\paragraph{The claim under comment.}
Let $\mathbf x\in\mathbb R^k$ collect $k$ dimensionless coded factors, and let the response be
\begin{equation}
y(\mathbf x)=b_0+\mathbf x^{\mathsf T}\mathbf b+\mathbf x^{\mathsf T}B\,\mathbf x ,
\label{eq:surface}
\end{equation}
with $B$ real, symmetric and invertible. Then $y$ has one stationary point $\mathbf x_s$, with value $y_s$, and
\begin{equation}
\mathbf x_s=-\tfrac12B^{-1}\mathbf b,\qquad
y_s=b_0+\tfrac12\mathbf x_s^{\mathsf T}\mathbf b,\qquad
y=y_s+\sum_{i=1}^{k}\lambda_i w_i^2 .
\label{eq:claim}
\end{equation}
Here $\lambda_i$ are the eigenvalues of $B$, and $w_i$ are the components of $\mathbf x-\mathbf x_s$ along its orthonormal eigenvectors. The signs of the $\lambda_i$ decide between maximum, minimum and saddle.

\paragraph{On ``$B$ symmetric''.}
This costs no generality. A scalar equals its own transpose, so for any square matrix $M$
\begin{equation}
\mathbf x^{\mathsf T}M\mathbf x=\mathbf x^{\mathsf T}\,\tfrac12\left(M+M^{\mathsf T}\right)\mathbf x .
\end{equation}
Let a fitted polynomial have linear terms $\beta_ix_i$, squares $\beta_{ii}x_i^2$ and one product term $\beta_{ij}x_ix_j$ for each pair $i<j$. Then $b_i=\beta_i$, $B_{ii}=\beta_{ii}$ and $B_{ij}=B_{ji}=\tfrac12\beta_{ij}$. The half is needed because the pair $(i,j)$ occurs twice in $\mathbf x^{\mathsf T}B\mathbf x$. Entering $\beta_{ij}$ undivided in both places would double the interaction.

\paragraph{On ``stationary''.}
Displace $\mathbf x$ by $\mathbf d$ and multiply out. Symmetry gives $\mathbf x^{\mathsf T}B\mathbf d=\mathbf d^{\mathsf T}B\mathbf x$, so the two cross terms are equal and
\begin{equation}
y(\mathbf x+\mathbf d)=y(\mathbf x)+\mathbf d^{\mathsf T}(\mathbf b+2B\mathbf x)+\mathbf d^{\mathsf T}B\mathbf d .
\label{eq:shift}
\end{equation}
The last term is at most $\|B\|\,|\mathbf d|^2$ in magnitude, where $\|B\|$ is the operator norm. Divided by $|\mathbf d|$ it tends to zero with $\mathbf d$. The gradient is therefore the factor beside $\mathbf d^{\mathsf T}$ in the linear term:
\begin{equation}
\nabla y=\mathbf b+2B\mathbf x .
\label{eq:grad}
\end{equation}
Setting it to zero gives $2B\mathbf x_s=-\mathbf b$, and multiplication by $\tfrac12B^{-1}$ gives the first part of (\ref{eq:claim}).

\paragraph{On ``invertible''.}
This premise secures existence and uniqueness together. If $B$ were singular, some $\mathbf n\neq\mathbf 0$ would satisfy $B\mathbf n=\mathbf 0$. Any solution $\mathbf x$ of $2B\mathbf x=-\mathbf b$ would then bring with it the whole line $\mathbf x+t\mathbf n$. If $\mathbf b$ lay outside the range of $B$, there would be no solution.

\paragraph{On the half in $y_s$.}
The stationarity condition reads $B\mathbf x_s=-\tfrac12\mathbf b$. Inserted into the quadratic term, it gives
\begin{equation}
y_s=b_0+\mathbf x_s^{\mathsf T}\mathbf b+\mathbf x_s^{\mathsf T}(B\mathbf x_s)
=b_0+\mathbf x_s^{\mathsf T}\mathbf b-\tfrac12\mathbf x_s^{\mathsf T}\mathbf b
=b_0+\tfrac12\mathbf x_s^{\mathsf T}\mathbf b .
\end{equation}
The quadratic term takes back half of what the linear term contributes.

\paragraph{On the missing linear term.}
Put $\mathbf x=\mathbf x_s$ in (\ref{eq:shift}). The bracket vanishes, and with $\mathbf d$ now measured from the stationary point
\begin{equation}
y(\mathbf x_s+\mathbf d)=y_s+\mathbf d^{\mathsf T}B\mathbf d .
\label{eq:centred}
\end{equation}
This holds for every $\mathbf d$, large or small, because (\ref{eq:shift}) came from multiplying out a polynomial and nothing was dropped.

\paragraph{On ``along the eigenvectors''.}
By the spectral theorem a real symmetric $B$ has real eigenvalues and an orthonormal set of eigenvectors $\mathbf p_1,\dots,\mathbf p_k$. Let these be the columns of $P$, so that $P^{\mathsf T}P=I$ and $P^{\mathsf T}BP=\mathrm{diag}(\lambda_1,\dots,\lambda_k)$. Define $\mathbf w=P^{\mathsf T}\mathbf d$, hence $\mathbf d=P\mathbf w$. Then
\begin{equation}
\mathbf d^{\mathsf T}B\mathbf d=\mathbf w^{\mathsf T}P^{\mathsf T}BP\,\mathbf w=\sum_{i=1}^{k}\lambda_iw_i^2 ,
\end{equation}
which with (\ref{eq:centred}) completes (\ref{eq:claim}).

Three details belong here.
\begin{itemize}
\item The eigenvectors must have unit length. With eigenvectors of length $\ell_i$ and expansion coefficients $c_i$, the sum would read $\sum\lambda_i\ell_i^2c_i^2$.
\item The sign of $\mathbf p_i$ is free, since reversing it reverses $w_i$ and leaves $w_i^2$ unchanged.
\item If an eigenvalue is repeated, the choice of orthonormal basis in its eigenspace is free too. The $w_i^2$ of that eigenspace add up to the squared length of the projection of $\mathbf d$ onto it, which does not depend on that choice.
\end{itemize}

\paragraph{On ``the signs decide''.}
No $\lambda_i$ is zero, because their product is $\det B\neq0$. Orthonormality gives $\sum w_i^2=|\mathbf d|^2$. If all $\lambda_i$ are negative and $\lambda_{\max}$ is the largest of them, then
\begin{equation}
y-y_s\le\lambda_{\max}|\mathbf d|^2<0\qquad(\mathbf d\neq\mathbf 0),
\end{equation}
so $\mathbf x_s$ is the unique maximum over all of $\mathbb R^k$. It is then also the maximum over any experimental region that contains it. If all $\lambda_i$ are positive, the same argument applied to $-y$ gives a unique minimum. If the signs are mixed, a step $t\,\mathbf p_i$ changes $y$ by $\lambda_it^2$. Arbitrarily small steps then raise $y$ along one axis and lower it along another, which is a saddle.

\paragraph{On reading the signs from the squares alone.}
That fails already for two factors. The characteristic equation is
\begin{equation}
\lambda^2-(\beta_{11}+\beta_{22})\lambda+\beta_{11}\beta_{22}-\tfrac14\beta_{12}^2=0 ,
\end{equation}
with roots
\begin{equation}
\lambda_{1,2}=\tfrac12\left[\beta_{11}+\beta_{22}\pm\sqrt{(\beta_{11}-\beta_{22})^2+\beta_{12}^2}\,\right],
\label{eq:eig2}
\end{equation}
where $\lambda_1$ takes the upper sign. Let $\beta_{11}$ and $\beta_{22}$ both be negative. The sum of the roots is then negative, and both roots are negative precisely when their product is positive:
\begin{equation}
\beta_{12}^2<4\beta_{11}\beta_{22}.
\label{eq:cond}
\end{equation}
If the inequality is reversed, the surface is a saddle, although it is concave along each factor separately.

For $\beta_{12}\neq0$ the first row of $(B-\lambda_iI)\mathbf p_i=\mathbf 0$ gives the directions
\begin{equation}
\mathbf p_i\propto\left(\tfrac12\beta_{12},\ \lambda_i-\beta_{11}\right)^{\mathsf T},
\label{eq:vec2}
\end{equation}
to be scaled to unit length. Inverting the two-by-two matrix gives the stationary point
\begin{equation}
x_{1s}=\frac{\beta_{12}\beta_2-2\beta_{22}\beta_1}{4\beta_{11}\beta_{22}-\beta_{12}^2},\qquad
x_{2s}=\frac{\beta_{12}\beta_1-2\beta_{11}\beta_2}{4\beta_{11}\beta_{22}-\beta_{12}^2}.
\label{eq:xs2}
\end{equation}

\paragraph{On the choice of coding.}
Recode by $\mathbf x=\mathbf a+T\mathbf z$ with $T$ invertible. The gradient in $\mathbf z$ is $T^{\mathsf T}\nabla y$, which vanishes where $\nabla y$ does, so the stationary point is the same process setting. The quadratic matrix becomes $T^{\mathsf T}BT$, and
\begin{equation}
\mathbf z^{\mathsf T}(T^{\mathsf T}BT)\mathbf z=(T\mathbf z)^{\mathsf T}B(T\mathbf z).
\end{equation}
Since $T\mathbf z$ runs through all nonzero vectors as $\mathbf z$ does, both forms take the same signs, and the verdict maximum, minimum or saddle is unchanged. The sizes of the eigenvalues can change, and so can their ratios: if $B$ is diagonal, $T=\mathrm{diag}(c_1,\dots,c_k)$ multiplies $\lambda_i$ by $c_i^2$. A statement that one axis is steeper than another therefore refers to a stated coding.

\paragraph{A worked case: silicon etch rate in SF$_6$/O$_2$.}
Let $f$ be the O$_2$ share of the total gas flow and $p$ the pressure. The coding is
\begin{equation}
x_1=\frac{f-f_0}{\Delta f},\qquad x_2=\frac{p-p_0}{\Delta p},
\end{equation}
with $f_0=20\,\%$, $\Delta f=5\,\%$ (percentage points), $p_0=4$~Pa and $\Delta p=1$~Pa. The experimental region is $|x_1|\le1$, $|x_2|\le1$. The etch rate $y$ follows a model surface with assumed coefficients, all in nm/s:
\begin{equation}
b_0=10,\quad \beta_1=0.6,\quad \beta_2=0.5,\quad
\beta_{11}=-1.5,\quad \beta_{22}=-1.0,\quad \beta_{12}=1.2.
\end{equation}
The results below are those of this model.

\emph{Nature of the point.} Condition (\ref{eq:cond}) requires $|\beta_{12}|$ to stay below $2\sqrt{\beta_{11}\beta_{22}}=2.45$~nm/s, which it does. Equation (\ref{eq:eig2}) gives
\begin{equation}
\lambda_1=-0.600\ \text{nm/s},\qquad \lambda_2=-1.90\ \text{nm/s}.
\end{equation}
Both are negative, so the stationary point is a maximum.

How strong may the interaction become before the maximum turns into a saddle? The figure shows both eigenvalues against $\beta_{12}$, with $\beta_{11}=-1.5$~nm/s and $\beta_{22}=-1.0$~nm/s held fixed. While $\lambda_2$ stays negative throughout, $\lambda_1$ rises from its value in the worked case, at $\beta_{12}=1.2$~nm/s, and crosses zero at $\beta_{12}=2.45$~nm/s, where the saddles begin.

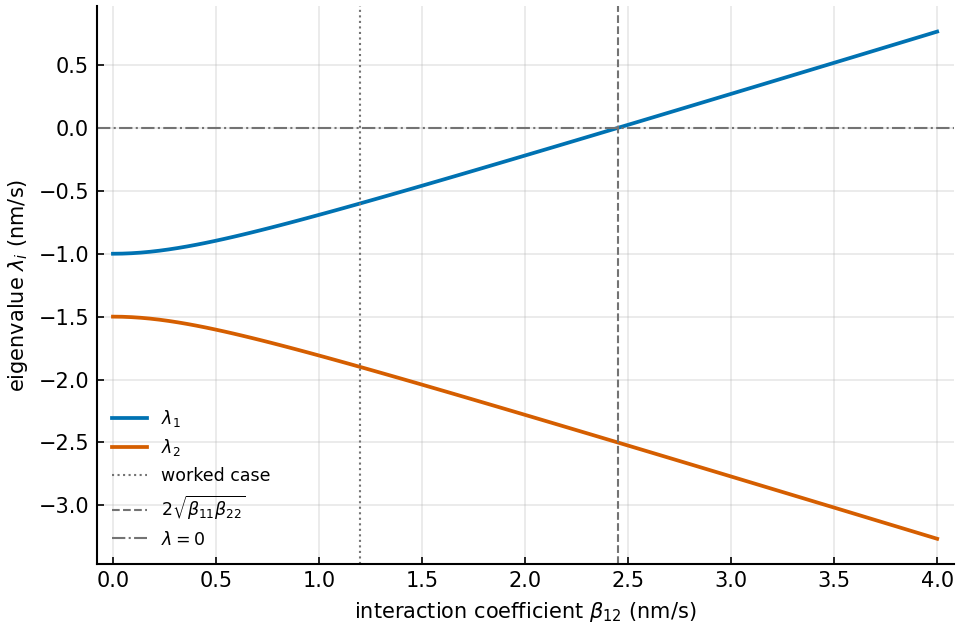

\emph{Location and height.} Equation (\ref{eq:xs2}) gives $x_{1s}=0.395$ and $x_{2s}=0.487$, inside the experimental region. In process units this is
\begin{equation}
f_s=f_0+x_{1s}\Delta f=22.0\,\%,\qquad
p_s=p_0+x_{2s}\Delta p=4.49\ \text{Pa}.
\end{equation}
The rate there is $y_s=b_0+\tfrac12(x_{1s}\beta_1+x_{2s}\beta_2)=10.24$~nm/s.

\emph{Axes.} Equation (\ref{eq:vec2}), normalised, gives
\begin{equation}
\mathbf p_1=(0.555,\ 0.832)^{\mathsf T},\qquad
\mathbf p_2=(0.832,\ -0.555)^{\mathsf T}.
\end{equation}
Along $\mathbf p_1$ oxygen share and pressure rise together. Along $\mathbf p_2$ one rises while the other falls.

\emph{Process window.} Let a loss of at most $\delta=0.15$~nm/s from the maximum be tolerated. The canonical form turns this into $|\lambda_1|w_1^2+|\lambda_2|w_2^2\le\delta$, an ellipse in the coded plane with half-axes
\begin{equation}
\sqrt{\delta/|\lambda_1|}=0.500,\qquad \sqrt{\delta/|\lambda_2|}=0.281.
\end{equation}
From the optimum, the full tolerance is used up by raising the oxygen share by 1.39 percentage points together with a pressure rise of 0.416~Pa. It is equally used up by raising the oxygen share by 1.17 percentage points together with a pressure drop of 0.156~Pa. In this coding the window is longer by the factor $\sqrt{\lambda_2/\lambda_1}=1.78$ in the direction where both settings move together.